# The Casimir–Polder integral for $C_6$ and the London limit

## Statement

Two neutral atoms A and B in spherically symmetric ground states, a distance $R$ apart, have the second-order dipole–dipole interaction energy

$$E^{(2)}=-\frac{C_6}{R^6},\qquad C_6=\frac{3}{\pi}\int_0^\infty \alpha_A(iu)\,\alpha_B(iu)\,du. \tag{1}$$

This is the **Casimir–Polder integral**. The function $\alpha_X(iu)$ is the dipole polarisability of the isolated atom $X$ at the imaginary frequency $iu$. In terms of the excitation frequencies $\omega_{Xn}$ and oscillator strengths $f_{Xn}$ of that atom,

$$\alpha_X(iu)=\sum_n\frac{f_{Xn}}{\omega_{Xn}^2+u^2}. \tag{2}$$

If the sum for each atom has a single term, with frequency $\omega_A$ or $\omega_B$, the integral reduces to the **London formula**

$$C_6=C_L(\omega_A,\omega_B)\equiv\frac32\,\alpha_A\alpha_B\,\frac{\omega_A\omega_B}{\omega_A+\omega_B}, \tag{3}$$

where $\alpha_X$ without an argument is the static polarisability $\alpha_X(0)$.

For any number of terms, two London expressions enclose $C_6$:

$$C_L(\omega_A^-,\omega_B^-)\le C_6\le C_L(\omega_A^+,\omega_B^+). \tag{4}$$

The mean frequencies of each atom are ratios of moments of its spectrum,

$$\omega^-=\frac{S_{-2}}{S_{-3}},\qquad \omega^+=\frac{S_{-1}}{S_{-2}},\qquad S_k=\sum_n f_n\,\omega_n^{k}. \tag{5}$$

### Conventions

Hartree atomic units are used, $\hbar=e=m_e=4\pi\varepsilon_0=1$. Energies and angular frequencies are then measured in $E_h$, lengths in $a_0$, polarisabilities in $a_0^3$ and $C_6$ in $E_ha_0^6$. With polarisabilities and frequencies in SI units, the prefactor $3/\pi$ in (1) becomes $3\hbar/[\pi(4\pi\varepsilon_0)^2]$, and the sum (2) acquires the factor $e^2/m_e$.

A field of frequency $\omega$ varies as $e^{-i\omega t}$. The indices $m$ and $n$ label excited energy levels, and a sum over them includes integration over any continuum. A term of (2) is called a pole. The atom label is dropped in formulas that concern one atom.

### Premises

1. Each atom is neutral, has a fixed nucleus, and is described by a nonrelativistic, spin-independent, rotationally invariant Hamiltonian. The charges of A interact with those of B through the instantaneous Coulomb law.
2. Each electron is assigned to one atom. The states of the pair are products of atomic states, with no exchange of electrons between the atoms.
3. The interaction is replaced by the leading term of its expansion in $1/R$, and this term is treated by second-order Rayleigh–Schrödinger perturbation theory.
4. The ground level of each atom has zero orbital angular momentum and no degeneracy apart from spin. A finite gap separates it from the excited levels, and the total oscillator strength $S_0$ is finite.

Equations (1), (2) and (4) hold under these premises. Equation (3) requires in addition one pole per atom. None of the operators acts on spin, so the spin state is held fixed and is not written.

## Proof

### Step 1. The dipole–dipole coupling

Put nucleus A at the origin and nucleus B at $\mathbf R=R\,\mathbf e_z$. Let the charges $q_a$ of atom A lie at $\mathbf r_a$ and the charges $q_b$ of atom B at $\mathbf R+\mathbf r_b$, with the nuclei included in both lists. By premise 1 the interaction is

$$V_{\rm Coul}=\sum_{a,b}\frac{q_aq_b}{|\mathbf R+\mathbf s|},\qquad \mathbf s=\mathbf r_b-\mathbf r_a .$$

For $s<R$ the Taylor expansion of the denominator gives

$$\frac1{|\mathbf R+\mathbf s|}=\frac1R-\frac{s_z}{R^2}+\frac{3s_z^2-s^2}{2R^3}+\dots$$

A term that does not contain $\mathbf r_a$ is multiplied by $\sum_aq_a=0$, and a term that does not contain $\mathbf r_b$ is multiplied by $\sum_bq_b=0$. Neutrality therefore removes the orders $1/R$ and $1/R^2$. In the order $1/R^3$ it leaves the mixed part of $3s_z^2-s^2$, which is $2\,\mathbf r_a\cdot\mathbf r_b-6z_az_b$.

With the dipole operators $\mathbf d^A=\sum_aq_a\mathbf r_a$ and $\mathbf d^B=\sum_bq_b\mathbf r_b$, the coupling of premise 3 is

$$V=\frac{\mathbf d^A\cdot\mathbf d^B-3d_z^Ad_z^B}{R^3}=\frac1{R^3}\sum_{i=x,y,z}t_i\,d_i^Ad_i^B, \tag{6}$$

where $(t_x,t_y,t_z)=(1,1,-2)$ and hence $\sum_it_i^2=6$.

### Step 2. Dipole matrix elements of a spherical atom

Let $|0\rangle$ be the ground state, with energy $E_0$. Let $P_n$ be the projector on the excited level of energy $E_0+\omega_n$. The dipole is a vector operator and $|0\rangle$ has orbital angular momentum zero, so $d_i|0\rangle$ has orbital angular momentum one. It is thus orthogonal to the ground level:

$$\langle0|d_i|0\rangle=0 .$$

The projector $P_n$ commutes with rotations because the Hamiltonian does, and $|0\rangle$ is unchanged by rotations. The tensor $\langle0|d_iP_nd_j|0\rangle$ is consequently invariant under every rotation. An invariant second-rank tensor in three dimensions is a multiple of $\delta_{ij}$, so

$$\langle0|d_iP_nd_j|0\rangle=\mu_n^2\,\delta_{ij},\qquad f_n\equiv2\omega_n\mu_n^2 . \tag{7}$$

The second relation defines the oscillator strength of the level, summed over its degenerate states. Since $\mu_n^2$ is the squared norm of $P_nd_z|0\rangle$ and $\omega_n>0$, every $f_n$ is non-negative.

### Step 3. The second-order energy

The unperturbed state of the pair is the product $|00\rangle=|0_A\rangle|0_B\rangle$. Each term of (6) contains one dipole operator of each atom. By Step 2 the first-order energy $\langle00|V|00\rangle$ vanishes, and so does the matrix element of $V$ between $|00\rangle$ and any product in which one atom remains in its ground level. The second-order energy is therefore a sum over levels in which both atoms are excited:

$$E^{(2)}=-\sum_{m,n}\frac{\langle00|V\,P_m^AP_n^B\,V|00\rangle}{\omega_{Am}+\omega_{Bn}} .$$

By premise 2 the numerator factorises into atomic matrix elements. Inserting (6) and then (7) turns it into

$$\frac1{R^6}\sum_{i,j}t_it_j\,\langle0|d_i^AP_m^Ad_j^A|0\rangle\,\langle0|d_i^BP_n^Bd_j^B|0\rangle=\frac{\mu_{Am}^2\mu_{Bn}^2}{R^6}\sum_it_i^2=\frac{6\,\mu_{Am}^2\mu_{Bn}^2}{R^6}.$$

Thus $E^{(2)}=-C_6/R^6$. Replacing each $\mu^2$ by $f/(2\omega)$ gives

$$C_6=\frac32\sum_{m,n}\frac{f_{Am}\,f_{Bn}}{\omega_{Am}\,\omega_{Bn}\,(\omega_{Am}+\omega_{Bn})}. \tag{8}$$

No term is negative, so the interaction of two polarisable atoms is attractive. The factor $\omega_{Am}+\omega_{Bn}$ ties the two sums together; Step 5 separates them.

### Step 4. The polarisability at imaginary frequency

Setting $\omega=iu$ with $u>0$ in $e^{-i\omega t}$ gives the real, growing function $e^{ut}$. Accordingly, let one atom with Hamiltonian $H$ be in its ground state at $t\to-\infty$, and apply a uniform field $F(t)=F_0e^{ut}$ along $z$. The perturbation is $-d_zF(t)$. To first order in $F_0$, write the state as

$$|\psi(t)\rangle=e^{-iE_0t}\left(|0\rangle+F(t)\,|\phi\rangle\right),$$

with $|\phi\rangle$ independent of time. In the Schrödinger equation $i\,\partial_t|\psi\rangle=(H-d_zF)|\psi\rangle$, the terms linear in $F$ give $(E_0+iu)|\phi\rangle=H|\phi\rangle-d_z|0\rangle$, that is,

$$(H-E_0-iu)\,|\phi\rangle=d_z|0\rangle . \tag{9}$$

The spectrum of $H$ is real, so the operator on the left is invertible for $u>0$. Resolving $d_z|0\rangle$ into excited levels gives the solution

$$|\phi\rangle=\sum_n\frac{P_nd_z|0\rangle}{\omega_n-iu}.$$

The polarisability is defined by $\langle\psi|d_z|\psi\rangle=\alpha(iu)F(t)$ to first order. With (7),

$$\alpha(iu)=2\,\mathrm{Re}\,\langle0|d_z|\phi\rangle=\sum_n\mu_n^2\left(\frac1{\omega_n-iu}+\frac1{\omega_n+iu}\right)=\sum_n\frac{f_n}{\omega_n^2+u^2}.$$

This proves (2). By (7) the same function results for any direction of the field.

The same quantity can be written with the density response function $\chi$, defined by $\delta\rho(\mathbf r)=\int\chi(\mathbf r,\mathbf r';iu)\,\delta v(\mathbf r')\,d^3r'$ for the electron number density $\rho$. An electron in the field has the potential energy $\delta v=zF$, and the induced dipole is $-\int z\,\delta\rho\,d^3r$. Hence

$$\alpha(iu)=-\iint z\,\chi(\mathbf r,\mathbf r';iu)\,z'\,d^3r\,d^3r' .$$

Either this expression or the linear equation (9) supplies $\alpha(iu)$ without a list of excited states.

By (2), $\alpha(iu)$ is real, positive and decreasing in $u$, and it obeys

$$\alpha(iu)\le\alpha(0)=S_{-2},\qquad \alpha(iu)\le\frac{S_0}{u^2}. \tag{10}$$

If $\omega_1$ is the smallest excitation frequency, then $S_{-k}\le S_0/\omega_1^k$ for $k>0$. Premise 4 therefore makes the static polarisability and all the moments in (5) finite.

### Step 5. Separating the denominator

For $a>0$ and $b>0$,

$$\frac1{a+b}=\frac2\pi\int_0^\infty\frac{ab}{(a^2+u^2)(b^2+u^2)}\,du . \tag{11}$$

To prove this for $a\ne b$, use the partial fractions

$$\frac1{(a^2+u^2)(b^2+u^2)}=\frac1{b^2-a^2}\left(\frac1{a^2+u^2}-\frac1{b^2+u^2}\right)$$

and the integral $\int_0^\infty du/(a^2+u^2)=\pi/(2a)$. They give

$$\int_0^\infty\frac{du}{(a^2+u^2)(b^2+u^2)}=\frac{\pi}{2(b^2-a^2)}\left(\frac1a-\frac1b\right)=\frac{\pi}{2ab\,(a+b)} .$$

Multiplication by $2ab/\pi$ yields (11). For $a=b$, the substitution $u=a\tan\theta$ turns the last integral into $a^{-3}\int_0^{\pi/2}\cos^2\theta\,d\theta=\pi/(4a^3)$, which is the same expression evaluated at $b=a$.

### Step 6. The Casimir–Polder integral

All excitation frequencies are positive by premise 4, so (11) applies to each term of (8) with $a=\omega_{Am}$ and $b=\omega_{Bn}$. The factor $ab$ in (11) cancels the product $\omega_{Am}\omega_{Bn}$ in (8), and the numerical factors combine to $\frac32\cdot\frac2\pi=\frac3\pi$:

$$C_6=\frac3\pi\sum_{m,n}\int_0^\infty\frac{f_{Am}}{\omega_{Am}^2+u^2}\,\frac{f_{Bn}}{\omega_{Bn}^2+u^2}\,du .$$

Every integrand is non-negative, so Tonelli's theorem allows the sums to be taken inside the integral. There the double sum is a product of two single sums, which by (2) are $\alpha_A(iu)$ and $\alpha_B(iu)$. This proves (1).

The integral converges: by (10) its integrand is bounded near $u=0$ and falls at least as fast as $u^{-4}$ at large $u$.

Equation (1) has the form of a scalar product of two real functions. The Cauchy–Schwarz inequality therefore relates the coefficient of the unlike pair to those of the like pairs:

$$C_6^{AB}\le\sqrt{C_6^{AA}\,C_6^{BB}}. \tag{12}$$

### Step 7. The London limit

Let each atom have one pole, of strength $f_X$ and frequency $\omega_X$. Then $\alpha_X=f_X/\omega_X^2$, and (2) becomes

$$\alpha_X(iu)=\frac{\alpha_X\,\omega_X^2}{\omega_X^2+u^2}. \tag{13}$$

Inserting this in (1) and using the integral of Step 5 gives

$$C_6=\frac3\pi\,\alpha_A\alpha_B\,\omega_A^2\omega_B^2\,\frac{\pi}{2\omega_A\omega_B(\omega_A+\omega_B)}=\frac32\,\alpha_A\alpha_B\,\frac{\omega_A\omega_B}{\omega_A+\omega_B},$$

which is (3). For two identical atoms it reads $C_6^{XX}=\frac34\alpha_X^2\omega_X$. Dividing (3) by the geometric mean of the two like-pair values gives

$$\frac{C_6^{AB}}{\sqrt{C_6^{AA}\,C_6^{BB}}}=\frac{2\sqrt{\omega_A\omega_B}}{\omega_A+\omega_B}. \tag{14}$$

For one-pole atoms, (12) is thus an equality when the two frequencies coincide and a strict inequality when they differ.

### Step 8. London expressions as bounds

Return to a general spectrum and give each level the weight

$$p_n=\frac{f_n}{\omega_n^2\,S_{-2}},\qquad p_n\ge0,\qquad\sum_np_n=1 .$$

This is the share of the level in the static polarisability. By (5), the weighted means of the frequency and of its reciprocal are

$$\sum_np_n\omega_n=\omega^+,\qquad\sum_n\frac{p_n}{\omega_n}=\frac1{\omega^-}.$$

Substituting $f_n=\alpha(0)\,p_n\omega_n^2$ for each atom in (8) gives

$$C_6=\frac32\,\alpha_A\alpha_B\sum_{m,n}p_{Am}\,p_{Bn}\,g(\omega_{Am},\omega_{Bn}),\qquad g(a,b)=\frac{ab}{a+b}.$$

The function $g$ is concave in $a$, since $\partial^2g/\partial a^2=-2b^2/(a+b)^3<0$, and by symmetry it is concave in $b$. By Jensen's inequality the mean of a concave function does not exceed its value at the mean argument. Applying this first to the sum over $m$ and then to the sum over $n$ bounds the double sum from above by $g(\omega_A^+,\omega_B^+)$.

In the reciprocal variables $x=1/a$ and $y=1/b$ the same function is $g=1/(x+y)$. Its second derivative with respect to either variable is $2/(x+y)^3>0$, so it is convex in each. Jensen's inequality now bounds the double sum from below by

$$\frac1{1/\omega_A^-+1/\omega_B^-}=g(\omega_A^-,\omega_B^-).$$

The two bounds together prove (4). With one pole per atom, $\omega_X^-=\omega_X^+=\omega_X$, and both reduce to (3).

## The London formula from normal modes

A one-pole atom is realised by an isotropic harmonic oscillator with unit mass, frequency $\omega_X$, displacement $\boldsymbol\xi^X$ and dipole $\mathbf d^X=-\sqrt{f_X}\,\boldsymbol\xi^X$. Each component of the displacement connects the ground state to one state of the first excited level, with matrix element $(2\omega_X)^{-1/2}$. Hence $\mu^2=f_X/(2\omega_X)$, and by (7) the oscillator has a single pole of strength $f_X$.

For two such oscillators the coupling (6) is $\sum_ik_i\,\xi_i^A\xi_i^B$, with $k_i=t_i\sqrt{f_Af_B}/R^3$. The three Cartesian directions separate, and each has the force-constant matrix

$$\begin{pmatrix}\omega_A^2&k_i\\k_i&\omega_B^2\end{pmatrix}.$$

Its eigenvalues are the squared mode frequencies $\Omega_\pm^2$. They are positive if $k_i^2<\omega_A^2\omega_B^2$, which holds in all three directions when $R^6>4\alpha_A\alpha_B$. The trace and the determinant give

$$(\Omega_++\Omega_-)^2=\omega_A^2+\omega_B^2+2\sqrt{\omega_A^2\omega_B^2-k_i^2}.$$

The change of the zero-point energy, to all orders in the coupling (6), is therefore

$$\Delta E=\frac12\sum_i\left[\sqrt{\omega_A^2+\omega_B^2+2\sqrt{\omega_A^2\omega_B^2-k_i^2}}-\omega_A-\omega_B\right]. \tag{15}$$

To first order in $k_i^2$, the argument of the outer root is $(\omega_A+\omega_B)^2-k_i^2/(\omega_A\omega_B)$, so the bracket equals $-k_i^2/[2\omega_A\omega_B(\omega_A+\omega_B)]$. With $\sum_ik_i^2=6f_Af_B/R^6$, the leading term of (15) is

$$-\frac{3f_Af_B}{2\,\omega_A\omega_B(\omega_A+\omega_B)\,R^6}.$$

Setting $f_X=\alpha_X\omega_X^2$ reproduces $-C_6/R^6$ with $C_6$ given by (3).

## Numerical illustration: a model Na–K pair

Represent each atom by one resonance-line oscillator, A standing for Na and B for K. The parameters are assumed round values: line energies of 2.1 eV for A and 1.6 eV for B, with oscillator strengths $f_A$ = 1 and $f_B$ = 1. All results below belong to this model and are not data on the real atoms.

The relations $\alpha_X=f_X/\omega_X^2$ and $C_6^{XX}=\frac34\alpha_X^2\omega_X$ give:

| Oscillator | $\omega_X$ in $E_h$ | $\alpha_X$ in $a_0^3$ | $C_6^{XX}$ in $E_ha_0^6$ |
|---|---|---|---|
| A (model Na) | 0.07717 | 167.9 | 1632 |
| B (model K) | 0.05880 | 289.2 | 3689 |

For the unlike pair, the London formula (3) gives $C_6$ = 2431 $E_ha_0^6$, or 1.45 meV nm⁶. This is 0.9908 times the geometric mean of the like-pair values, in agreement with (12) and (14).

**The frequency integral.** To evaluate (1) from values of the polarisabilities, substitute $u=u_0\tan\theta$ with $u_0=\sqrt{\omega_A\omega_B}$ = 0.0674 $E_h$. The midpoint rule with $M$ points on $0<\theta<\pi/2$ then gives

$$C_6^{(M)}=\frac{3u_0}{2M}\sum_{j=1}^{M}\frac{\alpha_A(iu_0\tan\theta_j)\,\alpha_B(iu_0\tan\theta_j)}{\cos^2\theta_j},\qquad\theta_j=\frac{(2j-1)\pi}{4M}.$$

With the polarisabilities (13), the sums approach the London value as follows:

| $M$ | $C_6^{(M)}$ in $E_ha_0^6$ | $1-C_6^{(M)}/C_6$ |
|---|---|---|
| 1 | 2408.80 | 0.0092 |
| 2 | 2430.99 | 4.2 × 10⁻⁵ |
| 3 | 2431.10 | 2.0 × 10⁻⁷ |

**The interaction energy.** The two oscillators have a stable ground state for $R>(4\alpha_A\alpha_B)^{1/6}$ = 0.403 nm. At $R$ = 2 nm the second-order energy $-C_6/R^6$ is −0.0227 meV. The normal-mode result (15) is larger in magnitude by the fraction 1.6 × 10⁻⁵, which measures the higher orders of the coupling (6) at this distance.

**The bounds.** To apply (4), add to each model atom a second pole with an assumed strength of 6 at an assumed energy of 30 eV. The static polarisabilities become 172.8 $a_0^3$ for A and 294.2 $a_0^3$ for B. The mean frequencies (5) are $\omega_A^-$ = 0.0793 $E_h$, $\omega_A^+$ = 0.106 $E_h$, $\omega_B^-$ = 0.0597 $E_h$ and $\omega_B^+$ = 0.0763 $E_h$.

The integral (1) and the double sum (8) both give $C_6$ = 2660 $E_ha_0^6$, between the London bounds 2599 and 3390 $E_ha_0^6$. The added poles raise $C_6$ by 9.4 %, which is more than the 4.7 % by which they raise the product of the static polarisabilities.

How does the tightness of the bounds (4) depend on where the added pole lies? The figure shows each bound divided by $C_6$ as the energy of that pole is varied, with its strength held at 6 and the resonance lines at 2.1 eV and 1.6 eV. The bounds close in on $C_6$ at both ends, where each atom has effectively one pole: at low energy the added pole nearly coincides with the resonance line, and at high energy its contribution dies away, with the lower bound approaching $C_6$ much sooner than the upper one.

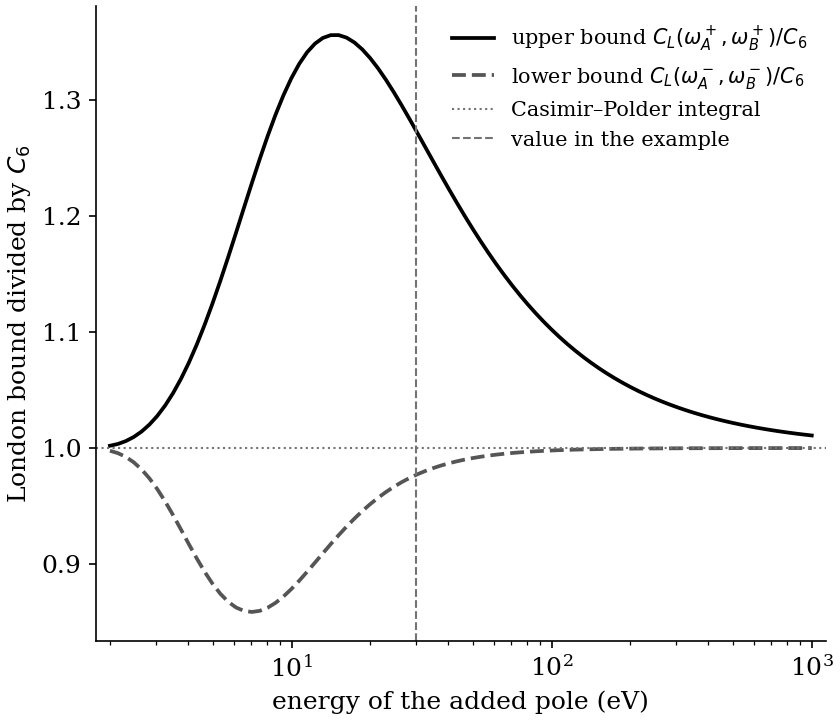

